# Fourth-order energy and its renormalisation terms: solution key

**Problem.** Derive the fourth-order energy, check it on two levels and on a polar rigid rotor, and evaluate the rotor's ground-state shift.

## (a) General statement

Let $H=H_0+V$ with Hermitian $V$, where the normalised eigenstate $|0\rangle$ of $H_0$ is non-degenerate. Orders count powers of $V$, and $\langle X\rangle=\langle0|X|0\rangle$. Define

$$R=\sum_{n\ne0}\frac{|n\rangle\langle n|}{E_0^{(0)}-E_n^{(0)}},\qquad W=V-E^{(1)}.$$

With corrections $\psi_k$ orthogonal to $|0\rangle$, the Schrödinger equation gives $E^{(1)}=\langle V\rangle$, $E^{(k+1)}=\langle0|V|\psi_k\rangle$ and

$$\psi_1=RV|0\rangle,\qquad \psi_2=RW\psi_1,\qquad \psi_3=RW\psi_2-E^{(2)}R\psi_1.$$

Hence

$$E^{(4)}=\langle VRWRWRV\rangle-E^{(2)}\langle VR^2V\rangle.$$

Expanding $W$ gives one chain term and four renormalisation terms:

$$\begin{aligned}E^{(4)}={}&\langle VRVRVRV\rangle-E^{(1)}\langle VR^2VRV\rangle-E^{(1)}\langle VRVR^2V\rangle\\&+(E^{(1)})^2\langle VR^3V\rangle-E^{(2)}\langle VR^2V\rangle.\end{aligned}\tag{1}$$

The last term equals $-E^{(2)}\langle\psi_1|\psi_1\rangle$ and survives when $E^{(1)}=0$. For a ground state with $\psi_1\ne0$ it is positive, because negative denominators make $E^{(2)}=\langle VRV\rangle<0$.

## (b) Two levels show all five terms

Take real entries, with $\Delta>0$ and $D=\Delta+w-d>0$:

$$H_0=\begin{pmatrix}0&0\\0&\Delta\end{pmatrix},\qquad V=\begin{pmatrix}d&v\\v&w\end{pmatrix}.$$

The lower eigenvalue, expanded for $2|v|<D$, is

$$E=d+\frac D2-\sqrt{\frac{D^2}{4}+v^2}=d-\frac{v^2}{D}+\frac{v^4}{D^3}-\dots$$

Expanding in $w-d$ for $|w-d|<\Delta$ and collecting terms of degree four gives

$$E^{(4)}=\frac{v^4-v^2(w-d)^2}{\Delta^3}.\tag{2}$$

In (1), $R=-|1\rangle\langle1|/\Delta$, $E^{(1)}=d$ and $E^{(2)}=-v^2/\Delta$. The five terms are, in order, $v^2/\Delta^3$ times $-w^2$, $dw$, $dw$, $-d^2$ and $v^2$. Their sum is (2).

## (c) The rotor needs three levels

A rigid rotor with dipole moment $\mu$ in a field $F$ has unperturbed energies $BJ(J+1)$ and $V=-\mu F\cos\theta$. Set $\lambda=\mu F/B$. The perturbation conserves $M=0$ and changes $J$ by one, so $E^{(1)}=0$, with

$$\langle1|\cos\theta|0\rangle=\frac1{\sqrt3},\qquad\langle2|\cos\theta|1\rangle=\frac2{\sqrt{15}}.$$

Four steps starting and ending at $J=0$ cannot pass $J=2$. The basis $J=0,1,2$ therefore gives the full rotor's $E^{(4)}$:

$$\frac HB=\begin{pmatrix}0&-\lambda/\sqrt3&0\\-\lambda/\sqrt3&2&-2\lambda/\sqrt{15}\\0&-2\lambda/\sqrt{15}&6\end{pmatrix}.$$

**Closed form.** The eigenvalues $\varepsilon=E/B$ obey

$$\varepsilon^3-8\varepsilon^2+\left(12-\tfrac35\lambda^2\right)\varepsilon+2\lambda^2=0.$$

Substituting $\varepsilon=\tfrac83-2s\cos\varphi$ with $s^2=\tfrac{28}9+\tfrac15\lambda^2$ fixes $\cos3\varphi$. The lowest root is

$$\varepsilon=\frac83-2s\cos\left[\frac13\arccos\frac{\lambda^2/5-80/27}{s^3}\right].\tag{3}$$

Inserting $\varepsilon=c_2\lambda^2+c_4\lambda^4+\dots$ in the cubic gives $12c_2+2=0$ and $12c_4-8c_2^2-\tfrac35c_2=0$. Thus $c_2=-1/6$ and $c_4=11/(5\cdot6^3)$.

**Comparison with (1).** Here $E^{(2)}=-B\lambda^2/6$ and $\langle\psi_1|\psi_1\rangle=\lambda^2/12$, so the surviving renormalisation term is $B\lambda^4/72$. The chain $0\to1\to2\to1\to0$ contributes

$$\frac{(1/3)(4/15)}{(-2)(-6)(-2)}B\lambda^4=-\frac{B\lambda^4}{270}.$$

Their sum agrees with $c_4$:

$$\boxed{E^{(4)}=\left(\frac1{72}-\frac1{270}\right)\frac{(\mu F)^4}{B^3}=\frac{11}{5\cdot6^3}\,\frac{(\mu F)^4}{B^3}}$$

Omitting the renormalisation term would reverse the sign. Omitting $J=2$ would leave that term alone, as (2) shows with $d=w=0$, $v^2=(\mu F)^2/3$ and $\Delta=2B$.

## (d) Numbers

For a model diatomic molecule assume $B/hc$ = 7.5 cm⁻¹ and $\mu$ = 6 D. At $F$ = 50 kV/cm, $\lambda$ = 0.672.

| Quantity | Energy/$hc$ (cm⁻¹) |
|---|---|
| $E^{(2)}$ | -0.56394 |
| Chain term | -0.00565 |
| Renormalisation term | 0.02120 |
| $E^{(4)}$ | 0.01555 |
| $E^{(2)}+E^{(4)}$ | -0.54839 |
| Closed form (3) | -0.54927 |

Including $E^{(4)}$ reduces the deviation from the three-level eigenvalue from 0.01467 cm⁻¹ to 0.00088 cm⁻¹.

The two truncated series bracket the three-level eigenvalue (3): $E^{(2)}$ lies below it, and the positive $E^{(4)}$ lifts the sum above it. The curves show the ground-state shift against $F$ at fixed $B/hc$ = 7.5 cm⁻¹ and $\mu$ = 6 D, with the table's field of 50 kV/cm marked. The sum $E^{(2)}+E^{(4)}$ follows (3) to higher fields than $E^{(2)}$ alone, but both depart clearly from it once $\lambda$ reaches about 2, at $F$ = 149 kV/cm.

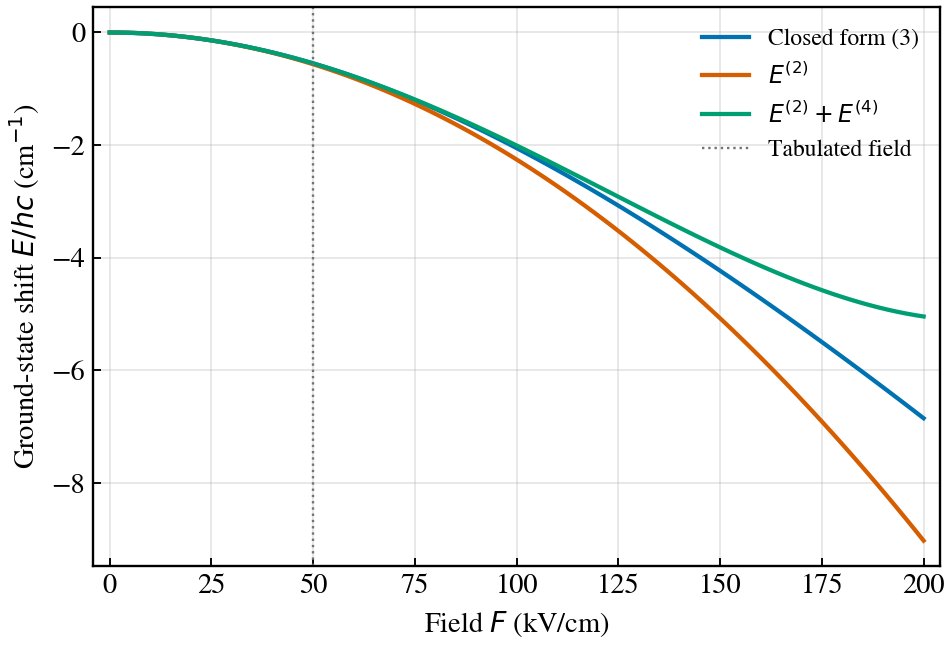

